## Fourier-log removal of plural inelastic scattering

### Premises and conventions

A beam of $N$ fast electrons crosses a film. $J(E)$ is the expected number of recorded electrons per unit energy loss $E$. The premises are these.

1. Each electron undergoes a random number $n$ of inelastic events, distributed by Poisson's law with the same mean $\mu=t/\lambda$ for every electron, where $t$ is the film thickness and $\lambda$ the inelastic mean free path.
2. The energy losses in the events are independent of each other and of $n$. Each has the same probability density $p(E)$, with $\int p\,dE=1$.
3. Electrons leaving at all angles are collected, so the chance of being recorded is 1 whatever the value of $n$.
4. The spectrometer adds to each total loss an independent error with density $r(E)$, $\int r\,dE=1$. Elastic scattering changes neither the energy nor $\mu$, the detector is linear, and its background has been subtracted.

The Fourier transform of a function $f(E)$ is

$$\tilde f(q)=\int_{-\infty}^{\infty} f(E)\,e^{-iqE}\,dE ,$$

with $q$ in units of inverse energy. Its value at $q=0$ is the area under $f$. The resolution function is taken to have $\tilde r(q)\neq 0$ for every finite $q$, a condition that a Gaussian satisfies.

The single-scattering spectrum $S(E)$ is the energy distribution, before instrumental broadening, of the electrons that suffered exactly one event:

$$S(E)=N\,\mu e^{-\mu}\,p(E).$$

### The spectrum as a sum over events

The probability of $n$ events is

$$P_n=\frac{\mu^n e^{-\mu}}{n!}.$$

The total loss after two events is a sum of two independent variables, so its density is the convolution

$$(p*p)(E)=\int p(E')\,p(E-E')\,dE'.$$

Repetition gives the density $p^{*n}$ for $n$ events, with $p^{*0}=\delta(E)$ for none. The instrumental error is one more independent addend. Weighting each case by its probability gives

$$J(E)=N\sum_{n=0}^{\infty}P_n\,(r*p^{*n})(E).$$

Premise 3 enters here, because no term carries a further factor for the fraction of electrons collected.

### From convolutions to an exponential

For integrable $f$ and $g$, Fubini's theorem permits a change in the order of integration. With $E=E'+E''$,

$$\widetilde{f*g}(q)=\int\!\!\int f(E')\,g(E'')\,e^{-iq(E'+E'')}\,dE'\,dE''=\tilde f(q)\,\tilde g(q).$$

Hence $r*p^{*n}$ has the transform $\tilde r\,\tilde p^{\,n}$. The terms of the series for $J$ are non-negative and their areas sum to $N$, so the series may be transformed term by term:

$$\tilde J(q)=N e^{-\mu}\,\tilde r(q)\sum_{n=0}^{\infty}\frac{[\mu\tilde p(q)]^n}{n!}
=N e^{-\mu}\,\tilde r(q)\,e^{\mu\tilde p(q)} .$$

The zero-loss peak is the term $n=0$:

$$Z(E)=N e^{-\mu}\,r(E),\qquad I_0=\int Z\,dE=N e^{-\mu},\qquad \tilde Z(q)=I_0\,\tilde r(q).$$

The definition of $S$ now reads $S(E)=I_0\,\mu\,p(E)$, so that $\mu\tilde p=\tilde S/I_0$. Since $\tilde Z(q)\neq0$, division gives

$$\frac{\tilde J(q)}{\tilde Z(q)}=\exp\!\left[\frac{\tilde S(q)}{I_0}\right].$$

The resolution function has cancelled.

### Taking the logarithm

A complex logarithm is fixed up to a multiple of $2\pi i$, so its branch must be specified. At $q=0$ the ratio equals $e^{\mu}$, and its logarithm is chosen as the real number $\mu$. For other $q$ the logarithm is continued without jumps.

The function $\tilde S/I_0$ is continuous, because $S$ is integrable, and it too equals $\mu$ at $q=0$. Two continuous logarithms of the same non-vanishing function differ by a constant multiple of $2\pi i$. Here that constant is zero, and therefore

$$\boxed{\;\tilde S(q)=I_0\,\ln\frac{\tilde J(q)}{\tilde Z(q)}\;}$$

For $\mu<\pi$ the principal logarithm is this branch, since $|\operatorname{Im}\mu\tilde p|\le\mu|\tilde p|\le\mu<\pi$. In general the phase is followed continuously from $q=0$.

An integrable function is determined by its transform, apart from values on a set of measure zero. If $S$ is continuous and $\tilde S$ is integrable, the inversion is

$$S(E)=\frac{I_0}{2\pi}\int_{-\infty}^{\infty}\ln\!\left[\frac{\tilde J(q)}{\tilde Z(q)}\right]e^{iqE}\,dq .$$

### Consequences

**Relative thickness.** At $q=0$ the transforms are areas. With $I_t=\tilde J(0)=N$ for the whole spectrum,

$$\frac{t}{\lambda}=\mu=\ln\frac{I_t}{I_0},\qquad \int S\,dE=I_0\ln\frac{I_t}{I_0}.$$

**Noise.** Let $\tilde J$ change by a small amount $\delta\tilde J$ while $\tilde Z$ is held fixed. To first order,

$$\delta\tilde S=I_0\,\frac{\delta\tilde J}{\tilde J}.$$

By the Riemann–Lebesgue lemma $\tilde p\to0$ as $|q|\to\infty$, so $\tilde J/(I_0\tilde r)\to1$, and the ratio of the amplification factor $|\delta\tilde S/\delta\tilde J|$ to $1/|\tilde r|$ tends to 1. By the same lemma $\tilde r\to0$, and the amplification grows without bound. Multiplying the result by $\tilde r=\tilde Z/I_0$ removes this growth:

$$\tilde r(q)\,\tilde S(q)=\tilde Z(q)\,\ln\frac{\tilde J(q)}{\tilde Z(q)} .$$

This is the transform of $r*S$, the single-scattering spectrum at the resolution of the instrument.

**Angular collection.** Suppose instead that a fraction $F_n$ of the electrons with $n$ events is collected, independently of their energy losses, with $F_0>0$. Put $f_n=F_n/F_0$ and $x=\mu\tilde p$. The factor $F_0$ cancels in the ratio, and expansion in powers of $x$ gives

$$\ln\frac{\tilde J}{\tilde Z}=\ln\!\left(1+f_1x+\tfrac12 f_2x^2+\dots\right)=f_1x+\tfrac12\,(f_2-f_1^2)\,x^2+\dots$$

The quadratic term is a remnant of double scattering, and it vanishes when $f_2=f_1^2$. Complete collection has $f_n=1$ for every $n$, which meets this condition and returns $\ln(\tilde J/\tilde Z)=x$.

### Reduction to peak areas

Consider a film whose spectrum consists of separated peaks at multiples of a plasmon energy $E_p$. Give each single event a label $k=1,2,\dots$ according to the multiple $kE_p$ near which its loss lies. Label 1 is the creation of one bulk plasmon. Label 2 is a different single event that costs about $2E_p$, and so on. Assume that the peaks are narrow enough for an electron whose labels add up to $m$ to be recorded in peak $m$.

Let $A_m$ be the area of peak $m$ in $J$, with $A_0=I_0$, and let $s_k$ be the area of $S$ near $kE_p$. If every loss is replaced by its label times $E_p$, and the resolution is made ideal, the peak areas do not change. The losses are then discrete, and the same sum over events holds with $\tilde p$ a sum of powers of $z=e^{-iqE_p}$:

$$\sum_{m\ge0}A_m z^m=I_0\exp\!\Big(\frac1{I_0}\sum_{k\ge1}s_k z^k\Big).$$

Both sides are absolutely convergent power series on $|z|=1$, so their coefficients agree by the uniqueness of Fourier coefficients. The identity therefore also holds near $z=0$, where the logarithm can be expanded. With $a_m=A_m/I_0$ and $y=a_1z+a_2z^2+a_3z^3+\dots$, the series $\ln(1+y)=y-y^2/2+y^3/3-\dots$ gives

$$\ln(1+y)=a_1z+\Big(a_2-\frac{a_1^2}{2}\Big)z^2+\Big(a_3-a_1a_2+\frac{a_1^3}{3}\Big)z^3+\dots$$

Multiplication by $I_0$ yields

$$s_1=A_1,\qquad s_2=A_2-\frac{A_1^2}{2I_0},\qquad s_3=A_3-\frac{A_1A_2}{I_0}+\frac{A_1^3}{3I_0^2}.$$

Peaks beyond the third do not enter these three areas.

### Numerical illustration: three plasmon peaks of a metal film

Take a model metal film with an assumed plasmon energy $E_p$ of 15 eV. The given zero-loss area $I_0$ is 400000 counts, and the given areas $A_1$, $A_2$ and $A_3$ of the three plasmon peaks are 360000, 170000 and 56000 counts. All premises above are assumed to hold for the film.

The readings carry counting noise. If the number of incident electrons is itself Poisson distributed and each electron is counted once, the counts in separate peaks are independent Poisson variables. The variance of each is estimated by its reading. First-order propagation through the formulas for $s_2$ and $s_3$ gives the standard uncertainties $u_2$ and $u_3$:

$$u_2^2=A_2+\frac{A_1^3}{I_0^2}+\frac{A_1^4}{4I_0^3},$$

$$u_3^2=A_3+\frac{A_1^2A_2}{I_0^2}+\Big(\frac{A_1^2}{I_0^2}-\frac{A_2}{I_0}\Big)^2A_1+\Big(\frac{A_1A_2}{I_0^2}-\frac{2A_1^3}{3I_0^3}\Big)^2I_0 ,$$

while $u_1=\sqrt{A_1}$. Inserting the readings gives the following areas.

- **Peak 1, at 15 eV:** the single-scattering area $s_1$ is 360000 counts, with an uncertainty of 600 counts.
- **Peak 2, at 30 eV:** plural scattering supplies 162000 counts. The single-scattering area $s_2$ is 8000 counts, with an uncertainty of 726 counts.
- **Peak 3, at 45 eV:** plural scattering supplies 55800 counts. The single-scattering area $s_3$ is 200 counts, with an uncertainty of 501 counts.

More than half of the second recorded peak is plural scattering, but a single-scattering part of 4.71 % remains. It exceeds ten times its uncertainty, so in this model two successive plasmon losses do not account for the whole peak. At the third peak the remainder is smaller than its uncertainty, and the readings do not distinguish it from zero.

Removing plural scattering leaves the first plasmon peak unchanged, reduces the second to a low remnant and makes the third all but disappear. The curves show the recorded and the single-scattering spectrum beyond the zero-loss peak, with the areas given above and $E_p$ = 15 eV. For the drawing, every peak is taken as a Gaussian with a standard deviation of 2.5 eV.

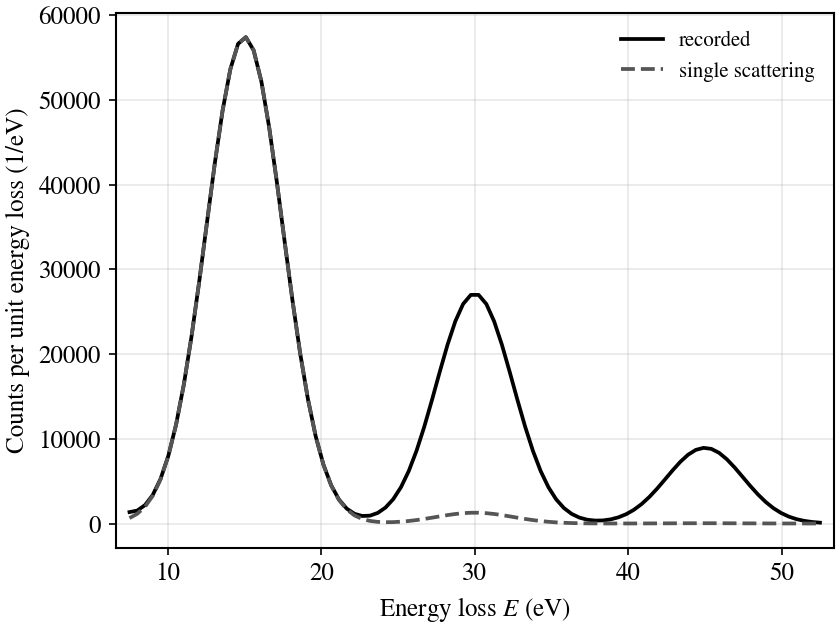

The third peak can be rebuilt from the single-scattering areas. The coefficient of $z^3$ in the exponential is

$$A_3=s_3+\frac{s_1s_2}{I_0}+\frac{s_1^3}{6I_0^2}.$$

Three plasmon events supply 48600 counts, and one plasmon event combined with one event of label 2 supplies 7200 counts. With the remainder $s_3$ these add up to the recorded 56000 counts.